Dear colleague,

When a silicon-germanium body is oxidised and its germanium stays behind, the surface becomes richer in Ge than the core. For slow oxidation this composition difference obeys one formula for a film, a cylinder and a sphere. Below are two derivations and an estimate for your film, which starts as 100 nm of Si$_{0.9}$Ge$_{0.1}$ at 1150\,$^{\circ}$C.

\section*{Model and conventions}

Let $x(r,t)$ be the atomic fraction of Ge and $R(t)$ the film thickness or the radius of the curved body. The surface recedes at speed $v=-\mathrm{d}R/\mathrm{d}t>0$. The number $d$ is 1 for the film, 2 for the cylinder and 3 for the sphere. In the film, $r$ is measured from the closed back face, which plays the part of the core; in the other two, $r$ is the distance from the axis or centre. I write $x_s=x(R,t)$, $x_c=x(0,t)$, and
\begin{equation}
x_m=\frac{d}{R^d}\int_0^R x\,r^{d-1}\,\mathrm{d}r ,\qquad p=\frac{vR}{D}.
\label{eq:defs}
\end{equation}

Both derivations share these premises. Oxidation is uniform over the surface and removes Si alone. No Ge enters the oxide, crosses the back face of the film or leaves in any other way. The density of lattice sites is independent of composition, and Si and Ge exchange places with an interdiffusion coefficient $D$, taken as constant. Then
\begin{equation}
\frac{\partial x}{\partial t}=\frac{D}{r^{d-1}}\frac{\partial}{\partial r}\left(r^{d-1}\frac{\partial x}{\partial r}\right),
\qquad r^{d-1}\frac{\partial x}{\partial r}\to 0 \quad (r\to 0).
\label{eq:diff}
\end{equation}
The Ge content $\int_0^R x\,r^{d-1}\mathrm{d}r$ is constant. Differentiating it, with the moving upper limit included, gives the surface condition
\begin{equation}
D\left.\frac{\partial x}{\partial r}\right|_{r=R}=v\,x_s .
\label{eq:surface}
\end{equation}
The result to be derived is, to leading order in small $p$,
\begin{equation}
x_s-x_c=\frac{x_m vR}{2D}.
\label{eq:result}
\end{equation}

\section*{First derivation: counting Ge atoms}

Assume that the initial transient has decayed, so that the profile is uniform up to a relative deviation of order $p$. Assume also that this deviation changes at a rate of order $v/R$ times its own size. The second assumption requires that $v$ itself vary no faster than on the time scale $R/v$.

Since $x_mR^d$ is constant, the mean composition rises at the rate
\begin{equation}
\frac{\mathrm{d}x_m}{\mathrm{d}t}=\frac{d\,v\,x_m}{R}.
\label{eq:enrich}
\end{equation}
Now draw a fixed surface at position $r$ inside the body. The Ge content within it grows by the inward diffusion flux:
\begin{equation}
r^{d-1}D\frac{\partial x}{\partial r}
=\frac{\partial}{\partial t}\int_0^r x\,s^{d-1}\,\mathrm{d}s .
\label{eq:count}
\end{equation}
With $x=x_m[1+O(p)]$ the integral is $x_m r^d/d$ to leading order. By the assumption on the deviation, its time derivative is
\begin{equation}
\frac{\partial}{\partial t}\int_0^r x\,s^{d-1}\,\mathrm{d}s
=\frac{r^d}{d}\,\frac{d\,v\,x_m}{R}\,[1+O(p)]
=\frac{v x_m r^d}{R}\,[1+O(p)] .
\label{eq:rate}
\end{equation}
The factor $d$ has cancelled. Dividing by $r^{d-1}D$ gives the gradient, and integrating from the core gives the profile:
\begin{equation}
\frac{\partial x}{\partial r}=\frac{v x_m r}{DR}\,[1+O(p)],\qquad
x(r)-x_c=\frac{v x_m r^2}{2DR}\,[1+O(p)].
\label{eq:profile}
\end{equation}
At $r=R$ this is equation~\eqref{eq:result}.

The cancellation has a direct reading. If the composition rises everywhere at a rate $q$, the flux needed at $r$ is $D\,\partial x/\partial r=qr/d$, and the difference between surface and core is $qR^2/(2dD)$. A curved body needs a smaller difference for the same $q$, by the factor $1/d$. Equation~\eqref{eq:enrich} makes its $q$ larger by the factor $d$:
\begin{center}
\begin{tabular}{lccc}
Body & Enrichment rate $q$ & Difference per unit $q$ & Product \\
Film & $v x_m/R$ & $R^2/(2D)$ & $x_m vR/(2D)$ \\
Cylinder & $2v x_m/R$ & $R^2/(4D)$ & $x_m vR/(2D)$ \\
Sphere & $3v x_m/R$ & $R^2/(6D)$ & $x_m vR/(2D)$
\end{tabular}
\end{center}

\section*{Second derivation: a self-similar solution}

This route solves the moving-boundary problem for any $p$ and takes the limit of small $p$ at the end. Let the surface recede so that $vR=k$ is constant. Then $R^2=R_i^2-2kt$, where $R_i$ is the initial size, and $p=k/D$ is constant too. Look for a profile that keeps its shape while the body shrinks:
\begin{equation}
x(r,t)=R^{-d}f(\xi),\qquad \xi=\frac{r}{R}.
\label{eq:ansatz}
\end{equation}
The prefactor keeps the Ge content constant. At fixed $r$, $\partial\xi/\partial t=v\xi/R$, so
\begin{equation}
\frac{\partial x}{\partial t}=\frac{v}{R^{d+1}}\left(d\,f+\xi f'\right)
=\frac{v}{R^{d+1}}\,\xi^{1-d}\,\frac{\mathrm{d}}{\mathrm{d}\xi}\left(\xi^d f\right).
\label{eq:timeder}
\end{equation}
Equation~\eqref{eq:diff} becomes a total derivative,
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}\xi}\left(\xi^{d-1}f'-p\,\xi^d f\right)=0 .
\label{eq:total}
\end{equation}
The bracket is therefore constant, and the condition of zero flux at the core makes it zero. What remains is $f'=p\,\xi f$, whose solution gives
\begin{equation}
x(r,t)=x_c(t)\,\exp\left(\frac{v r^2}{2DR}\right),\qquad x_c\propto R^{-d}.
\label{eq:gauss}
\end{equation}
Its derivative at $r=R$ is $v x_s/D$, so the surface condition~\eqref{eq:surface} holds as well. The ratio of surface to core composition is
\begin{equation}
\frac{x_s}{x_c}=\exp\left(\frac{vR}{2D}\right)
\label{eq:ratio}
\end{equation}
in all three geometries, for any $p$ in this self-similar motion.

To refer the difference to the mean, insert the profile into equation~\eqref{eq:defs}:
\begin{equation}
\frac{x_s-x_c}{x_m}=\frac{e^{p/2}-1}{d\int_0^1\xi^{d-1}e^{p\xi^2/2}\,\mathrm{d}\xi}.
\label{eq:full}
\end{equation}
The numerator is $p/2+p^2/8+O(p^3)$, and the denominator is $1+pd/[2(d+2)]+O(p^2)$. Hence
\begin{equation}
\frac{x_s-x_c}{x_m}=\frac{p}{2}+\frac{2-d}{8(d+2)}\,p^2+O(p^3).
\label{eq:second}
\end{equation}
The first term is equation~\eqref{eq:result}. The second shows where geometry enters: it is positive for the film and negative for the sphere. For the cylinder the integral in equation~\eqref{eq:full} is elementary, the denominator equals $2(e^{p/2}-1)/p$, and the quotient is $p/2$ for any $p$.

The plot below shows the full ratio of equation~\eqref{eq:full} against $p$ for the three self-similar bodies. The curves merge at small $p$, where equation~\eqref{eq:result} holds for all of them. As $p$ grows, the film rises above the straight line $p/2$ of the cylinder and the sphere falls below it.

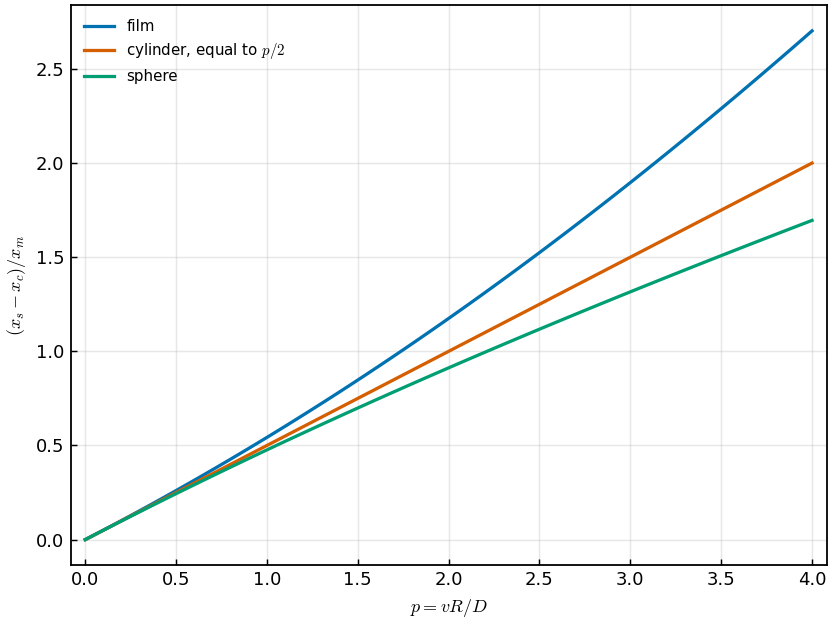

\section*{An estimate for your film}

For the film at 1150\,$^{\circ}$C I assume a constant recession speed $v=0.001$ nm/s and an interdiffusion coefficient $D=1$ nm$^2$/s. The numbers below belong to this model. Consider the moment when the film has thinned from 100 nm to 50 nm. Conservation of Ge gives $x_m=0.20$, and $p=0.050$.

The initially uniform film starts with no composition difference, so the transient needs time to decay. In a film of fixed thickness $R_i$ with closed faces, the slowest mode, $\cos(\pi r/R_i)$, decays with the time constant $R_i^2/(\pi^2D)$. Thinning to 50 nm takes 49 such time constants, evaluated at the initial thickness. I therefore take the transient as decayed, and equation~\eqref{eq:result} gives
\begin{equation}
x_s-x_c=0.500\ \text{atomic percent}.
\label{eq:number}
\end{equation}

For comparison, equation~\eqref{eq:full} gives the following differences for self-similar bodies with the same instantaneous $x_m$ and $p$:
\begin{center}
\begin{tabular}{lc}
Body & $x_s-x_c$ (atomic percent) \\
Film & 0.5021 \\
Cylinder & 0.5000 \\
Sphere & 0.4988
\end{tabular}
\end{center}

The equality refers to equal instantaneous values of $x_m$, $v$, $R$ and $D$. For bodies that start with the same size $R_i$ and mean composition $x_i$, conservation gives $x_m=x_i(R_i/R)^d$ and thus
\begin{equation}
x_s-x_c=\frac{x_i v R_i}{2D}\left(\frac{R_i}{R}\right)^{d-1}.
\label{eq:history}
\end{equation}
At constant $v$ and $D$ the film keeps its difference as it thins, while the difference in a cylinder or sphere grows.

\section*{What each route assumes}

Both routes use the shared premises of the model: uniform oxidation, full retention of Ge, constant site density and diffusion from a closed core.

The first route adds small $p$, a decayed transient and a speed that varies no faster than on the time scale $R/v$. It does not prescribe a particular law for $R(t)$. It also admits a $D$ that depends smoothly on composition: since $x$ differs from $x_m$ by a relative amount of order $p$, replacing $D(x)$ by $D(x_m)$ leaves the leading term unchanged.

The second route adds constant $vR$, constant $D$ and a profile that already has the self-similar form. It needs small $p$ in the last step alone, where the difference is expressed through the mean composition.

With best regards